# Position of the Q peak below self-resonance

**Result.** A coil has series resistance $R\propto\omega^m$ with $0\le m<1$, constant inductance $L$ and constant parallel capacitance $C$. In the limit of small $R^2C/L$ and without shunt loss, its net-energy $Q$ peaks at

$$f_{\rm p}=f_{\rm SR}\sqrt{\frac{1-m}{3-m}} .$$

Constant resistance ($m=0$) gives $f_{\rm SR}/\sqrt3$. Skin-effect resistance ($m=1/2$) gives $f_{\rm SR}/\sqrt5$.

## 1. Premises and conventions

- Phasors are peak values with time factor $e^{+j\omega t}$, and $\omega=2\pi f$.
- The coil is a one-port with its far terminal grounded. A shunt element at the grounded terminal carries no voltage and drops out. The turn-to-turn capacitance and the shunt capacitance at the driven terminal both lie between that terminal and ground. Their sum is $C$.
- $L$ and $C$ do not depend on frequency.
- The series resistance is $R(\omega)=R_0(\omega/\omega_0)^m$ with $\omega_0=1/\sqrt{LC}$. Thus $R_0$ is the resistance at $\omega_0$.
- Shunt conductance is zero until Section 6.
- $f_{\rm SR}$ is the nonzero frequency at which the reactance of the one-port vanishes.

The net-energy quality factor is

$$Q=2\pi\,\frac{\text{peak magnetic energy}-\text{peak electric energy}}{\text{energy lost per cycle}} .$$

## 2. Q from the admittance

Let $V$ be the terminal voltage and $I_L=V/(R+j\omega L)$ the coil current. The peak energies are $\tfrac12L|I_L|^2$ and $\tfrac12C|V|^2$. The loss per cycle is $\tfrac12R|I_L|^2\cdot2\pi/\omega$. Hence

$$Q=\frac{\omega\left(L|I_L|^2-C|V|^2\right)}{R|I_L|^2}.$$

Insert $|V|^2=(R^2+\omega^2L^2)|I_L|^2$:

$$Q=\frac{\omega L-\omega C(R^2+\omega^2L^2)}{R}
=\frac{\omega L}{R}\left(1-\omega^2LC-\frac{R^2C}{L}\right).\tag{1}$$

The admittance gives the same expression. From

$$Y=j\omega C+\frac{R-j\omega L}{R^2+\omega^2L^2}$$

one finds $-\operatorname{Im}Y/\operatorname{Re}Y$ equal to (1). Since $Z=1/Y$, this is also $\operatorname{Im}Z/\operatorname{Re}Z$. So $Q=0$ marks self-resonance.

## 3. Scaled form

Define

$$x=\frac{\omega}{\omega_0},\qquad \rho=\frac{R_0^2C}{L}.$$

Then $\omega_0L/R_0=\sqrt{L/C}/R_0=1/\sqrt\rho$, and $R^2C/L=\rho x^{2m}$. Equation (1) becomes

$$\sqrt\rho\,Q=x^{1-m}\left(1-x^2-\rho x^{2m}\right).\tag{2}$$

Take $0<\rho<1$. The bracket falls strictly with $x>0$, starts positive and ends negative. It has one zero $x_{\rm s}$, the self-resonance:

$$1-x_{\rm s}^2=\rho x_{\rm s}^{2m}.\tag{3}$$

The right side is positive, so $x_{\rm s}<1$. It follows that $0<1-x_{\rm s}^2\le\rho$, and $x_{\rm s}\to1$ as $\rho\to0$.

## 4. The peak

Differentiate (2) term by term:

$$\frac{d(\sqrt\rho\,Q)}{dx}=x^{-m}\left[(1-m)-(3-m)x^2-(1+m)\rho x^{2m}\right].\tag{4}$$

**One maximum.** The square bracket falls strictly with $x$. Near $x=0$ it tends to $1-m>0$ for $m>0$, and to $1-\rho>0$ for $m=0$. At large $x$ it is negative. So it has one zero $x_{\rm p}$, where the slope of $Q$ changes from positive to negative. Because $Q$ tends to zero at $x=0$, vanishes at $x_{\rm s}$ and is positive between, $x_{\rm p}<x_{\rm s}$.

**Limit of small $\rho$.** Write $u_0=(1-m)/(3-m)$. The zero of (4) satisfies

$$u_0-x_{\rm p}^2=\frac{1+m}{3-m}\,\rho x_{\rm p}^{2m}.\tag{5}$$

The right side is positive and $x_{\rm p}<1$, hence

$$0<u_0-x_{\rm p}^2\le\frac{1+m}{3-m}\,\rho .$$

As $\rho\to0$ at fixed $m$, $x_{\rm p}^2\to u_0$ and $x_{\rm s}\to1$. Therefore

$$\boxed{\frac{f_{\rm p}}{f_{\rm SR}}=\frac{x_{\rm p}}{x_{\rm s}}\longrightarrow\sqrt{\frac{1-m}{3-m}}}\tag{6}$$

**Height of the peak.** In the same limit $1-x_{\rm p}^2=2/(3-m)$, so (1) gives

$$Q_{\rm p}=\frac{2}{3-m}\,\frac{\omega_{\rm p}L}{R(\omega_{\rm p})}.\tag{7}$$

The factor $2/(3-m)$ is the share of $\omega L/R$ left after the electric energy is subtracted.

The scaled quality factor $\sqrt\rho\,Q$ from (2) is plotted against $f/f_{\rm SR}$ in the limit $\rho\to0$, for $m=0$, 1/4 and 1/2. As $m$ grows, the maximum moves down from $f_{\rm SR}/\sqrt3$ to $f_{\rm SR}/\sqrt5$, while every curve falls to zero at self-resonance.

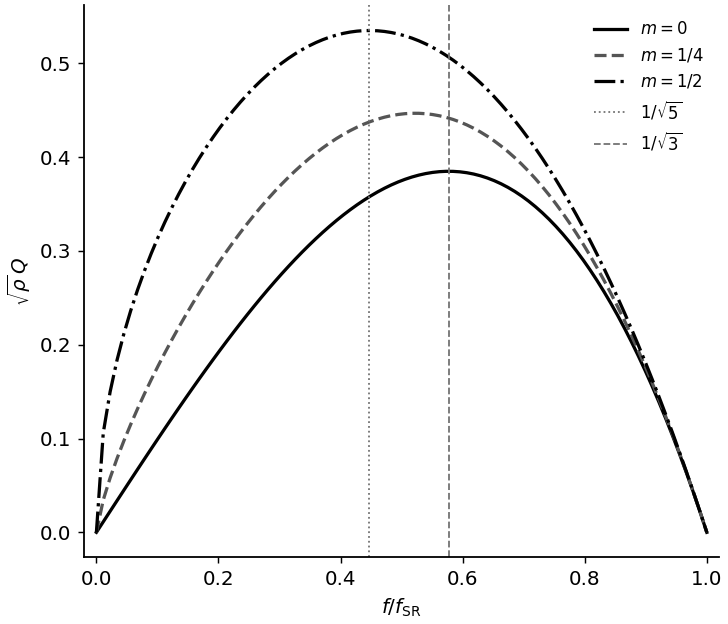

| $m$ | $f_{\rm p}/f_{\rm SR}$ | $Q_{\rm p}R/(\omega_{\rm p}L)$ |
|---|---|---|
| 0 | 0.577 | 0.667 |
| 1/4 | 0.522 | 0.727 |
| 1/2 | 0.447 | 0.800 |

**Resistance that is not a power law.** Let $n=d\ln R/d\ln\omega$ be the local slope. With the term $R^2C/L$ dropped from (1),

$$\frac{d\ln Q}{d\ln\omega}=1-n-\frac{2x^2}{1-x^2}.$$

Setting this to zero gives $x^2=(1-n)/(3-n)$. The exponent that enters is therefore the slope of $R$ at the peak itself.

## 5. First correction in $\rho$

Replace $x_{\rm p}^{2m}$ on the right of (5) by $u_0^m$, and $x_{\rm s}^{2m}$ on the right of (3) by 1. The errors are of order $\rho^2$:

$$x_{\rm p}^2=u_0-\frac{1+m}{3-m}\,\rho u_0^m+O(\rho^2),\qquad x_{\rm s}^2=1-\rho+O(\rho^2).$$

Divide, and use $(3-m)u_0=1-m$:

$$\frac{x_{\rm p}^2}{x_{\rm s}^2}=u_0\left[1+\kappa\rho+O(\rho^2)\right],\qquad
\kappa=1-\frac{1+m}{1-m}\,u_0^m.\tag{8}$$

The frequency ratio has half this relative correction, $\kappa\rho/2$.

- For $m=0$, (3) and (5) give $x_{\rm s}^2=1-\rho$ and $x_{\rm p}^2=(1-\rho)/3$. The ratio is $1/\sqrt3$ for every $\rho$ between 0 and 1.
- For $m=1/2$, (3) and (5) are quadratic equations, $x_{\rm s}^2+\rho x_{\rm s}-1=0$ and $5x_{\rm p}^2+3\rho x_{\rm p}-1=0$. Their positive roots are

$$x_{\rm s}=\frac{\sqrt{\rho^2+4}-\rho}{2},\qquad x_{\rm p}=\frac{\sqrt{9\rho^2+20}-3\rho}{10}.\tag{9}$$

## 6. Skin effect and silicon loss

**Why $m=1/2$.** Consider a flat conductor of conductivity $\sigma$ and permeability $\mu_0$, thick against the skin depth, with displacement current inside the metal left out. The tangential field at depth $z$ obeys

$$\frac{d^2E}{dz^2}=j\omega\mu_0\sigma E .$$

The decaying solution is $E=E_0e^{-(1+j)z/\delta}$. Substitution gives $(1+j)^2/\delta^2=2j/\delta^2=j\omega\mu_0\sigma$, so $\delta=\sqrt{2/(\omega\mu_0\sigma)}$. The current per width is

$$K=\int_0^\infty\sigma E\,dz=\frac{\sigma\delta E_0}{1+j},\qquad \frac{E_0}{K}=\frac{1+j}{\sigma\delta}.$$

If the distribution of current around the trace perimeter does not change with frequency, $R\propto1/(\sigma\delta)\propto\omega^{1/2}$.

**Internal reactance.** The same solution has a reactance equal to its resistance. The series reactance is then $X=\omega L+R$, where $L$ now denotes the external inductance. Repeating Section 2 with $X$ in place of $\omega L$ gives

$$\sqrt\rho\,Q=\sqrt x\,(1-x^2)+\sqrt\rho\,(1-2x^2)-2\rho x^{3/2}.\tag{10}$$

On $0\le x\le1$ the last two terms are at most $\sqrt\rho+2\rho$ in magnitude. So (10) tends uniformly to $\sqrt x(1-x^2)$, whose single maximum on this interval is at $x=1/\sqrt5$. The maximum of (10) tends to that point and its zero tends to $x=1$. The limit $f_{\rm SR}/\sqrt5$ stands, with a correction that begins at order $\sqrt\rho$.

**Shunt conductance.** Add $G$ in parallel with $C$. Then

$$Q=\frac{X-\omega C(R^2+X^2)}{R+G(R^2+X^2)}=\frac{Q_{G=0}}{1+\eta},\qquad
\eta=\frac{G(R^2+X^2)}{R}.\tag{11}$$

The quantity $\eta$ is the ratio of shunt loss to series loss. The premise "no shunt loss" means $\eta\to0$. The numerator does not contain $G$, so $f_{\rm SR}$ stays put. For constant $G$ and $m=1/2$, $\eta=G(R+X^2/R)$ rises with frequency. Above the loss-free peak and below $f_{\rm SR}$, both $Q_{G=0}$ and $1/(1+\eta)$ fall. At the loss-free peak the first is stationary and the second falls. The peak therefore moves down.

**$G$ for silicon.** Model the silicon as a uniform medium of permittivity $\varepsilon_0\varepsilon_r$ and resistivity $\rho_{\rm Si}$. The trap-rich layer enters through the premise that no conducting sheet forms under the oxide. Let the whole of $C$ have its field in this medium. The charge on an electrode is $\varepsilon_0\varepsilon_r\oint\mathbf E\cdot d\mathbf A$, and the conduction current leaving it is $\rho_{\rm Si}^{-1}\oint\mathbf E\cdot d\mathbf A$. Dividing,

$$G=\frac{C}{\varepsilon_0\varepsilon_r\rho_{\rm Si}}.\tag{12}$$

## 7. Illustration: copper coil on trap-rich, high-resistivity silicon

The coil is a model with these assumed parameters:

- external inductance $L=$ 2 nH and capacitance $C=$ 40 fF;
- skin-effect resistance, $m=1/2$, equal to 1.2 Ω at 1 GHz;
- silicon resistivity $\rho_{\rm Si}=$ 5000 Ω cm.

The static relative permittivity of silicon is 11.7 at 300 K (compiled value, Ioffe Institute). The model uses it at the signal frequency.

**Step 1.** $f_0=1/(2\pi\sqrt{LC})=$ 17.8 GHz.

**Step 2.** Scaling the resistance by $\sqrt f$ gives $R_0=$ 5.06 Ω at $f_0$. Then $\rho=R_0^2C/L=$ 5.12 × 10⁻⁴, which is below one hundredth.

**Step 3.** The limiting law (6) puts the peak at $f_0/\sqrt5=$ 7.96 GHz. Equation (7) gives $Q_{\rm p}=$ 23.6.

**Step 4.** Restore the omitted terms one after another. Row B uses (9) and (2). Row C uses the maximum and zero of (10). Row D divides by $1+\eta$ as in (11), with $G=$ 7.72 × 10⁻⁶ Ω⁻¹ from (12), and finds the new maximum numerically.

| Model | $f_{\rm SR}$ (GHz) | $f_{\rm p}$ (GHz) | $f_{\rm p}/f_{\rm SR}$ | $Q_{\rm p}$ |
|---|---|---|---|---|
| A: limiting law | 17.79 | 7.958 | 0.4472 | 23.6 |
| B: finite $\rho$ | 17.79 | 7.955 | 0.4472 | 23.6 |
| C: B with internal reactance | 17.59 | 7.743 | 0.4402 | 24.2 |
| D: C with silicon loss | 17.59 | 7.526 | 0.4279 | 23.7 |

At the peak of row D the loss ratio is $\eta=$ 0.0225. The full model's frequency ratio differs from $1/\sqrt5$ by 4.3 %. For this model coil, the limiting law places the peak at 7.96 GHz, and the full model places it at 7.53 GHz.